Dear Hanna,

The photon number of one thermal mode follows a geometric law, and the total number in several equally filled thermal modes follows a negative binomial law. Below I derive both, carry them through optical loss, and apply them to the light of your tungsten filament.

## 1. Premises and conventions

Take one mode of the field with angular frequency $\omega$, annihilation operator $a$, and $[a,a^\dagger]=1$. Its number operator is $\hat n=a^\dagger a$, its number states are $|n\rangle$ with $n=0,1,2,\dots$, and its Hamiltonian is $H=\hbar\omega(\hat n+\tfrac12)$.

The mode is in equilibrium with matter at temperature $T$. Matter can emit and absorb photons, so their number is not conserved and the chemical potential is zero. The state is then the canonical one,

$$\rho=\frac{e^{-H/k_BT}}{\mathrm{Tr}\,e^{-H/k_BT}} .$$

An ideal counter finds $n$ photons with probability $P(n)=\langle n|\rho|n\rangle$. Angle brackets around a function of $n$ denote its mean over $P(n)$. I write $\bar n=\langle n\rangle$ and $\mathrm{Var}\,n=\langle n^2\rangle-\langle n\rangle^2$. The factorial moment of order $k$ is $\langle n(n-1)\cdots(n-k+1)\rangle$. Wavelengths are vacuum wavelengths, $\lambda=2\pi c/\omega$.

## 2. The law for one mode

Put $x=\hbar\omega/k_BT$ and $q=e^{-x}$. Since $x>0$, we have $0<q<1$. The zero-point term multiplies numerator and denominator by the same factor $e^{-x/2}$ and cancels. The geometric series gives $\sum_n q^n=1/(1-q)$, hence

$$P(n)=(1-q)\,q^n .$$

For the mean, differentiate the geometric series term by term, which is permitted inside its radius of convergence: $\sum_n n q^n=q/(1-q)^2$. Therefore

$$\bar n=\frac{q}{1-q}=\frac{1}{e^{\hbar\omega/k_BT}-1}.$$

Solving for $q$ gives $q=\bar n/(1+\bar n)$ and $1-q=1/(1+\bar n)$. Substitution in $P(n)$ yields

$$\boxed{P(n)=\frac{\bar n^{\,n}}{(1+\bar n)^{n+1}}}$$

The ratio of neighbouring probabilities is $P(n+1)/P(n)=q<1$. The most probable photon number is thus zero at every temperature, however large the mean.

## 3. Moments from a generating function

Define $G(z)=\langle z^n\rangle=\sum_nP(n)z^n$. Summing the geometric series once more,

$$G(z)=\frac{1}{1+\bar n}\,\frac{1}{1-\bar n z/(1+\bar n)}=\frac{1}{1+\bar n(1-z)},\qquad |z|<1+\frac1{\bar n}.$$

The point $z=1$ lies inside the disc of convergence, so we may differentiate there. Each derivative of $z^n$ brings down one factor, and

$$\left.\frac{d^kG}{dz^k}\right|_{z=1}=\langle n(n-1)\cdots(n-k+1)\rangle .$$

To read off all these derivatives together, set $z=1+u$ with $|u|<1/\bar n$:

$$G(1+u)=\frac1{1-\bar n u}=\sum_{k=0}^{\infty}\bar n^{\,k}u^k .$$

The coefficient of $u^k$ is the $k$-th derivative divided by $k!$. Hence

$$\boxed{\langle n(n-1)\cdots(n-k+1)\rangle=k!\,\bar n^{\,k}}$$

These are the normally ordered moments of the field. Indeed $a^k|n\rangle=\sqrt{n!/(n-k)!}\,|n-k\rangle$ for $n\ge k$, and zero for $n<k$, so $\langle a^{\dagger k}a^k\rangle$ equals the factorial moment of order $k$.

With $k=2$ we have $\langle n^2\rangle=\langle n(n-1)\rangle+\langle n\rangle=2\bar n^2+\bar n$. Subtracting $\bar n^2$,

$$\boxed{\mathrm{Var}\,n=\bar n+\bar n^2}$$

A Poisson law of the same mean has variance $\bar n$. The term $\bar n^2$ is the excess of thermal light over it.

## 4. The same law in phase space

The excess has a direct reading in terms of a fluctuating wave. Let $|\alpha\rangle$ be the coherent state with $a|\alpha\rangle=\alpha|\alpha\rangle$,

$$|\alpha\rangle=e^{-|\alpha|^2/2}\sum_n\frac{\alpha^n}{\sqrt{n!}}\,|n\rangle .$$

I claim that the thermal state is a mixture of coherent states with a Gaussian weight:

$$\rho=\int d^2\alpha\;\frac{e^{-|\alpha|^2/\bar n}}{\pi\bar n}\;|\alpha\rangle\langle\alpha| ,\qquad d^2\alpha=d(\mathrm{Re}\,\alpha)\,d(\mathrm{Im}\,\alpha).$$

To prove it, compare matrix elements. On the right,

$$\langle m|\alpha\rangle\langle\alpha|n\rangle=e^{-|\alpha|^2}\frac{\alpha^m(\alpha^*)^n}{\sqrt{m!\,n!}} .$$

Write $\alpha=re^{i\theta}$, so that $d^2\alpha=r\,dr\,d\theta$. The weight does not depend on $\theta$, and the angular integral of $e^{i(m-n)\theta}$ is $2\pi$ for $m=n$ and zero otherwise. The right side is thus diagonal in the number basis, as $\rho$ is. For the diagonal elements put $I=r^2$, $dI=2r\,dr$:

$$\int_0^\infty\frac{dI}{\bar n}\,e^{-I/\bar n}\,\frac{I^n e^{-I}}{n!}
=\frac1{\bar n}\left(\frac{\bar n}{1+\bar n}\right)^{n+1}=\frac{\bar n^{\,n}}{(1+\bar n)^{n+1}} .$$

This is $P(n)$, and the claim is proved.

The last integral says how the counts arise. For a given intensity $I=|\alpha|^2$, in units of photons, the count is Poisson distributed with mean $I$. The intensity itself has the exponential density $e^{-I/\bar n}/\bar n$. A Poisson law of mean $I$ has $\langle n(n-1)\rangle_I=I^2$. Averaging over $I$,

$$\mathrm{Var}\,n=\langle I^2\rangle+\langle I\rangle-\langle I\rangle^2=\langle I\rangle+\mathrm{Var}\,I .$$

The exponential density has $\langle I\rangle=\bar n$ and $\mathrm{Var}\,I=\bar n^2$. The first term of the variance is counting noise at fixed intensity, and the second is the fluctuation of the intensity.

## 5. Loss keeps the light thermal

Your counter sees a filament of emissivity below one through optics of finite efficiency. Both can be described by a beam splitter.

Let a fraction $\kappa$ of the power in mode $a$ go to an output mode $b$ and the rest to a mode $c$, with vacuum at the second input. With a suitable choice of phases, $a^\dagger$ is replaced by $\sqrt\kappa\,b^\dagger+\sqrt{1-\kappa}\,c^\dagger$. An input of $n$ photons becomes

$$\frac{(\sqrt\kappa\,b^\dagger+\sqrt{1-\kappa}\,c^\dagger)^n}{\sqrt{n!}}|0,0\rangle
=\sum_{j=0}^n\sqrt{\binom nj\kappa^j(1-\kappa)^{n-j}}\;|j\rangle_b|n-j\rangle_c .$$

Here I used the binomial theorem and $b^{\dagger j}|0\rangle=\sqrt{j!}\,|j\rangle$, with the same relation for $c$. Tracing over $c$ removes the coherences between different $j$, because the states $|n-j\rangle_c$ are orthogonal. Mode $b$ is left in a mixture of number states with binomial weights.

For fixed $n$ the generating function of $j$ is $(1-\kappa+\kappa z)^n$. Averaging over the thermal $P(n)$ therefore replaces $z$ by $1-\kappa+\kappa z$ in $G$. This replaces $1-z$ by $\kappa(1-z)$:

$$G_b(z)=\frac1{1+\kappa\bar n(1-z)} .$$

Mode $b$ has a thermal state again, with mean $\kappa\bar n$. Its factorial moments are $k!(\kappa\bar n)^k$. A second beam splitter of transmission $\eta$ acts in the same way, so successive transmissions multiply.

For the filament I take this model. An outgoing mode is fed with weight $\varepsilon$, the emissivity, by a mode in equilibrium at $T$, and with weight $1-\varepsilon$ by light arriving from the surroundings. If the surroundings were also at $T$, with the two inputs independent, the outgoing mean would be $\varepsilon\bar n+(1-\varepsilon)\bar n=\bar n$, as equilibrium demands. With dark surroundings the second input is vacuum, and the outgoing mode is thermal with mean $\varepsilon\bar n$. A counter that registers a fraction $\eta$ of the photons then has the mean

$$\mu=\varepsilon\eta\,\bar n$$

per mode. For $\varepsilon\eta<1$ the photon statistics correspond to a lower temperature than that of the filament, because $\bar n$ increases with $T$ at fixed $\omega$.

## 6. Several modes

Now let the counter collect $M$ modes, with $M$ a positive integer. The Hamiltonian of uncoupled modes is a sum, so the canonical density operator is a product of single-mode states. Separate loss on each mode preserves the product. The counts $n_1,\dots,n_M$ are therefore independent.

Assume further that the modes are equally filled after loss, each with mean $\mu$. The total count $n=\sum_jn_j$ has mean $N=M\mu$. The generating function of a sum of independent counts is the product of their generating functions:

$$G_M(z)=\frac1{[1+\mu(1-z)]^M}
=\frac1{(1+\mu)^M}\left(1-\frac{\mu z}{1+\mu}\right)^{-M}.$$

The binomial series $(1-y)^{-M}=\sum_n\binom{n+M-1}{n}y^n$, valid for $|y|<1$, gives the coefficient of $z^n$:

$$\boxed{P_M(n)=\binom{n+M-1}{n}\frac{\mu^n}{(1+\mu)^{n+M}},\qquad \mu=\frac NM}$$

This is the negative binomial law. It can also be read as a count of arrangements. Every distribution of $n$ photons over the modes has the same probability, $\prod_j\mu^{n_j}/(1+\mu)^{n_j+1}=\mu^n/(1+\mu)^{n+M}$, and there are $\binom{n+M-1}{n}$ such distributions. For $M=1$ the law of Section 2 returns.

Expanding $G_M(1+u)=(1-\mu u)^{-M}$ in $u$ gives the factorial moments

$$\langle n(n-1)\cdots(n-k+1)\rangle=M(M+1)\cdots(M+k-1)\,\mu^k .$$

For $k=2$ the right side is $M(M+1)\mu^2=N^2(1+1/M)$. Adding $N$ and subtracting $N^2$,

$$\boxed{\mathrm{Var}\,n=N+\frac{N^2}{M}}$$

Independence offers a check: variances add, and $M(\mu+\mu^2)=N+N^2/M$.

**In phase space.** Given the intensities $I_j$, the total count is a sum of independent Poisson counts and is Poisson distributed with mean $W=\sum_jI_j$. Each exponential density has $\langle e^{-sI_j}\rangle=1/(1+\mu s)$ for $s\ge0$, so $\langle e^{-sW}\rangle=(1+\mu s)^{-M}$. The density with this Laplace transform is

$$p(W)=\frac{W^{M-1}e^{-W/\mu}}{(M-1)!\,\mu^M},$$

as direct integration confirms, and a Laplace transform determines its density. The relative variance of $W$ is $M\mu^2/(M\mu)^2=1/M$. Adding independent modes smooths the intensity, which is why the excess at fixed $N$ falls as $1/M$.

How does the intensity distribution change as more modes are collected? The plot shows the density of the relative intensity $W/N$, which is $N\,p(W)$, for 1, 2, 4 and 8 equally filled modes at fixed mean $N$. For one mode the density is greatest at zero intensity; with more modes it develops a peak that narrows and moves towards the mean.

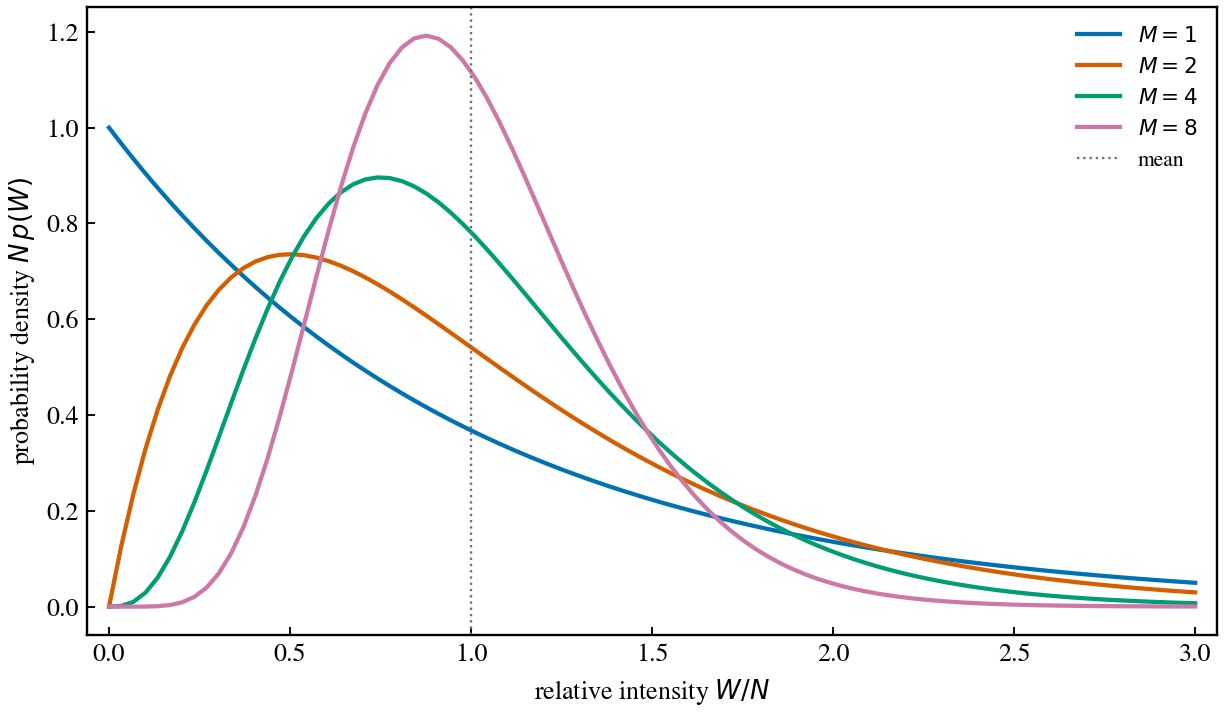

**Unequal filling.** If the means $\mu_j$ differ, independence gives $\mathrm{Var}\,n=N+\sum_j\mu_j^2$ with $N=\sum_j\mu_j$. The Cauchy–Schwarz inequality states $N^2\le M\sum_j\mu_j^2$. Equal filling therefore gives the smallest excess for given $N$ and $M$.

## 7. Two ways to increase the number of modes

First hold $N$ fixed and let $M$ grow. Then

$$G_M(z)=\left[1+\frac{N(1-z)}M\right]^{-M}\longrightarrow e^{-N(1-z)},$$

which is the generating function of a Poisson law of mean $N$. In this limit the excess variance $N^2/M$ vanishes.

Next hold the filling $\mu$ fixed, as happens when you lengthen the counting window in front of a steady source. Two measures of the excess then behave differently:

$$\frac{\mathrm{Var}\,n}{N}=1+\mu,\qquad
B\equiv\frac{\langle n(n-1)\rangle}{N^2}=1+\frac1M .$$

The variance-to-mean ratio does not depend on $M$. The normalised pair moment $B$ falls from 2 at $M=1$ towards 1. Loss reverses the roles: it lowers $\mu$ in the first ratio and leaves $B$ unchanged, since both $\langle n(n-1)\rangle$ and $N^2$ scale as the square of the transmission.

To connect $M$ with a window, consider a beam in one transverse mode and one polarisation. Quantise it with periodic boundary conditions on a length $L=c\tau$, the length that passes the counter in time $\tau$. The allowed wavenumbers are multiples of $2\pi/L$, so neighbouring modes differ in frequency by $c/L=1/\tau$. A band of width $\Delta\nu$ therefore holds

$$M=\Delta\nu\,\tau$$

modes, where I choose $\tau$ to make this an integer. For a band of wavelength width $\Delta\lambda$ centred on $\lambda$,

$$\Delta\nu=\frac c{\lambda-\Delta\lambda/2}-\frac c{\lambda+\Delta\lambda/2} .$$

## 8. Your filament

Take the filament at 2800 K and observe it at 600 nm. The ratio of photon energy to thermal energy is $x=hc/(\lambda k_BT)=$ 8.564, and the equilibrium occupation of a mode is $\bar n=$ 1.91 × 10⁻⁴.

For the model filament I assume an emissivity of 0.4, and for the counter with its optics an assumed efficiency of 0.5. Both are taken as constant over the band, and the surroundings are dark. The mean registered number per mode is then $\mu=$ 3.82 × 10⁻⁵.

Let the filter pass a rectangular band of 1 nm, and let the window hold 1000 modes. The bandwidth is $\Delta\nu=$ 8.33 × 10¹¹ Hz, and the window lasts $\tau=M/\Delta\nu=$ 1.20 ns. At the short- and long-wavelength edges of the band the equilibrium occupation is 1.895 × 10⁻⁴ and 1.922 × 10⁻⁴. I give every mode the occupation at the centre, which is the equal filling required in Section 6.

The results for one mode and for the whole window are:

| Quantity | One mode | 1000 modes |
|---|---:|---:|
| Mean count $N$ | 3.82 × 10⁻⁵ | 0.0382 |
| Excess variance $N^2/M$ | 1.46 × 10⁻⁹ | 1.46 × 10⁻⁶ |
| $\mathrm{Var}\,n/N-1$ | 3.82 × 10⁻⁵ | 3.82 × 10⁻⁵ |
| Pair moment $B$ | 2 | 1.001 |

For the whole window the variance is 0.03817396, against 0.03817250 for a Poisson law of the same mean. The negative binomial law gives the probabilities 0.9625, 0.03674 and 7.0193 × 10⁻⁴ for zero, one and two registered photons. The Poisson probability of two is 7.0128 × 10⁻⁴, slightly smaller.

The table shows where to look for the thermal character of this light. The variance-to-mean ratio exceeds one by the small filling $\mu$, whether you collect one mode or the whole window. The pair moment of a single mode is twice the Poisson value despite that small filling, and in this model neither the emissivity nor the counter efficiency changes it. To see the factor of two, select one mode; a longer window at the same bandwidth adds counts but brings $B$ closer to one.

Yours,

Martin